# Centre-to-edge depletion between stacked wafers: two sites and a Bessel function

**Student:** Diborane flows past the rim of every wafer in the boat. Why should the centre of a wafer get less boron than its edge?

**Lecturer:** Because gas bound for the centre has to diffuse between two surfaces that consume it. Take wafers of radius $R$, paired back to back with no gas between the backs. Each gap, of width $s$, is then bounded by two front faces. Our premises are these:

- The gas in the gap is stagnant, isothermal and in a steady state.
- $\mathrm{B_2H_6}$ is dilute, obeys Fick's law with diffusivity $D_g$, and does not react in the gas.
- Each face removes $kc$ molecules per unit area and time, where $c$ is the concentration and $k$ is a positive constant.
- The flow in the tube holds the rim concentration at $c_R$.
- The gap is thin, $s\ll R$ and $ks/D_g\ll1$, and we take $c$ as uniform across it, a function of the radius $r$ alone.

If each removed molecule leaves its two boron atoms in the wafer, the dose after a time $t$ is $2kc(r)t$. Dose and concentration then share the relative centre deficit

$$\delta=1-\frac{c(0)}{c_R}.$$

**Student:** And what is the smallest model that gives $\delta$?

**Lecturer:** Two sites: the rim at $c_R$, and the centre at an unknown $c_0$. The centre site owns the disc $r<R/2$. Gas enters that disc through a cylindrical wall of area $2\pi(R/2)s$, and we take the gradient there to be $(c_R-c_0)/R$. The disc loses gas to two faces, each of area $\pi R^2/4$, at concentration $c_0$. Inflow equals uptake:

$$\pi D_g s\,(c_R-c_0)=\frac{\pi kR^2}{2}\,c_0 .$$

Define

$$f^2=\frac{2kR^2}{D_g s},\qquad y=\frac{f^2}{4}.$$

The balance becomes $c_R-c_0=y\,c_0$, so the two-site deficit is

$$\delta_2=\frac{y}{1+y}.$$

For small $f$ its leading term is $f^2/4$.

**Student:** You dropped the outer ring, which is three quarters of the wafer. And is the 2 in $f^2$ the two boron atoms?

**Lecturer:** The ring belongs to the rim site. The tube replaces whatever that site consumes, so its uptake does not enter the centre's balance. The 2 counts faces, since the balance counts molecules.

**Student:** The border at $R/2$ still looks rigged. If I put it at a radius $\rho$, the same argument gives $(c_R-c_0)/c_0=f^2\rho/(2R)$. I can change your coefficient at will.

**Lecturer:** You would then be using the wrong gradient. A smooth, axially symmetric profile begins as $A+Br^2$. The chord from centre to rim has slope $BR$, while the slope at your border is $2B\rho$. They agree for $\rho=R/2$.

**Student:** That assumes a parabola. Show me the result without that assumption.

**Lecturer:** Apply the same balance to a ring of width $dr$. The net diffusive inflow is $\frac{d}{dr}\left(2\pi r s D_g\frac{dc}{dr}\right)dr$, and the uptake is $2kc\cdot2\pi r\,dr$. With $x=r/R$ and $u=c/c_R$, equating them gives

$$\frac1x\frac{d}{dx}\left(x\frac{du}{dx}\right)=f^2u,\qquad u(1)=1 .$$

This is the modified Bessel equation of order zero. Its solution $K_0(fx)$ diverges on the axis, which leaves

$$\frac{c(r)}{c_R}=\frac{I_0(fr/R)}{I_0(f)},\qquad \delta=1-\frac1{I_0(f)} .$$

Now write out the series:

$$\frac{c_R}{c(0)}=I_0(f)=\sum_{n=0}^{\infty}\frac{y^n}{(n!)^2}=1+y+\frac{y^2}{4}+\dots$$

The two-site model gave $c_R/c_0=1+y$, the first two terms. Expanding the deficits,

$$\delta=y-\tfrac34y^2+O(y^3),\qquad \delta_2=y-y^2+O(y^3).$$

The coefficient of $f^2$ is the same $1/4$ in both, and the first difference is $y^2/4$.

**Student:** A series tells me little when $f$ is of order one. Does the small model say anything there?

**Lecturer:** It gives a bound. Integrate the differential equation once from the axis:

$$x\,u'(x)=f^2\int_0^x \xi\,u(\xi)\,d\xi .$$

Divide by $x$, integrate from 0 to 1, and exchange the order of integration:

$$\delta=f^2\int_0^1 \xi\ln(1/\xi)\,u(\xi)\,d\xi .$$

The weight $\xi\ln(1/\xi)$ is positive inside the interval and integrates to $1/4$. Since $I_0$ increases with its argument, $u$ lies between $1-\delta$ and 1. Replacing $u$ by 1 gives $\delta<y$. Replacing it by $1-\delta$ gives $\delta>y(1-\delta)$. Hence, for every $f>0$,

$$\frac{y}{1+y}<\delta<y .$$

The two-site result is what you get by evaluating all the uptake at the centre concentration, and $f^2/4$ is what you get by evaluating it at the rim concentration. The Bessel result lies between them.

**Student:** Pressure appears nowhere in this. Why should the deficit be proportional to it?

**Lecturer:** That takes two more premises. At fixed temperature, let $D_g=D_0P_0/P$, where $P$ is the total pressure and $D_0$ is the diffusivity at a reference pressure $P_0$. Let $k$ be independent of $P$. Then

$$y=\frac{P}{P_*},\qquad P_*=\frac{2D_0P_0s}{kR^2}.$$

Our bounds put $\delta/y$ between $1/(1+y)$ and 1. So $\delta$ falls short of $P/P_*$ by a fraction less than $y/(1+y)$, and it becomes proportional to $P$ for $P\ll P_*$.

**Student:** How large is the effect in numbers?

**Lecturer:** Take wafers of diameter 150 mm. For a model furnace, assume a gap $s$ of 5 mm, an uptake coefficient $k$ of 0.01 cm/s, and a diffusivity $D_0$ of 1 cm²/s at a $P_0$ of 100 kPa. The results belong to this model and are not measured properties of diborane. The ratio $s/R$ is 0.067, and $ks/D_g$ is 0.0050 at the highest pressure we shall use, so both thin-gap ratios are small. The pressure scale $P_*$ is 178 kPa.

| $P$ (kPa) | $f$ | Two sites, $\delta_2$ (%) | Bessel, $\delta$ (%) | $f^2/4$ (%) |
|---|---|---|---|---|
| 100 | 1.50 | 36.00 | 39.27 | 56.25 |
| 10 | 0.474 | 5.325 | 5.397 | 5.625 |
| 1 | 0.150 | 0.5594 | 0.5601 | 0.5625 |

In each row the two-site value is closer to the Bessel value than $f^2/4$ is.

The pressure $P$ runs from 1 to 100 kPa in the plot of these three deficits, with the model furnace unchanged, so that $P_*$ stays at 178 kPa. At low pressure all three follow the straight line $f^2/4=P/P_*$. As $P$ rises, the Bessel curve bends away below that line and stays a little above the two-site curve, its lower bound.

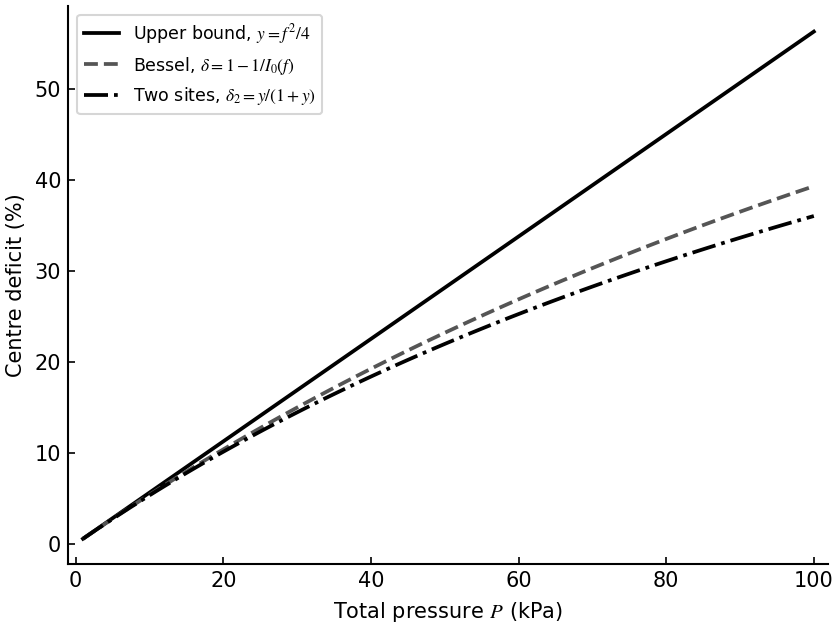

**Student:** But the first tenfold drop in pressure lowers $\delta$ by a factor of 7.28, which is less than ten.

**Lecturer:** In the first row $y$ is 0.562. The depleted interior consumes less gas than it would at the rim concentration, which holds $\delta$ below $y$. The second tenfold drop gives a factor of 9.63, closer to ten because $y$ is smaller.

**Student:** Suppose I can tolerate a deficit $\varepsilon$ of 2%. Do I need the Bessel function to choose the pressure?

**Lecturer:** The bounds will do. Set $\delta=\varepsilon$ in them and solve for $y$. The limiting pressure $P_\varepsilon$ obeys

$$\varepsilon P_*<P_\varepsilon<\frac{\varepsilon}{1-\varepsilon}P_* ,$$

so it lies between 3.56 and 3.63 kPa. Solving $I_0(f)=1/(1-\varepsilon)$ numerically gives 3.61 kPa. Since $\delta$ increases with $P$, any pressure below the lower bound meets your tolerance.

**Student:** Pumping down starves the wafers, though. Why not feed in more diborane instead?

**Lecturer:** The equation is linear, so $c_R$ cancels from $\delta$. More diborane raises the centre and edge doses by the same factor. For an ideal gas, $c_R=p/(k_BT)$, where $p$ is the diborane partial pressure, $T$ the temperature and $k_B$ Boltzmann's constant. Lower $P$ at fixed $p$, keeping the mixture dilute, and you reduce the deficit while the edge dose stays the same.

**Student:** Then the pairing seems a mistake. It puts two absorbing faces on each gap.

**Lecturer:** Compare boats with equal numbers of wafers per unit length. For wafer thickness $w$, evenly spaced single wafers have a gap $s_1$ given by $s+2w=2(s_1+w)$, so $s_1=s/2$.

If their backs are inert, one face absorbs across half the gap. The two factors of 2 cancel, and $f^2$ is the same as for the pairs.

If their backs absorb with the same $k$, two faces absorb across half the gap, and $f^2$ doubles. At 10 kPa the model's deficit is then 10.4%, against 5.40% for the pairs. With absorbing backs, pairing therefore halves $f^2$ and doubles the pressure allowed for a given deficit.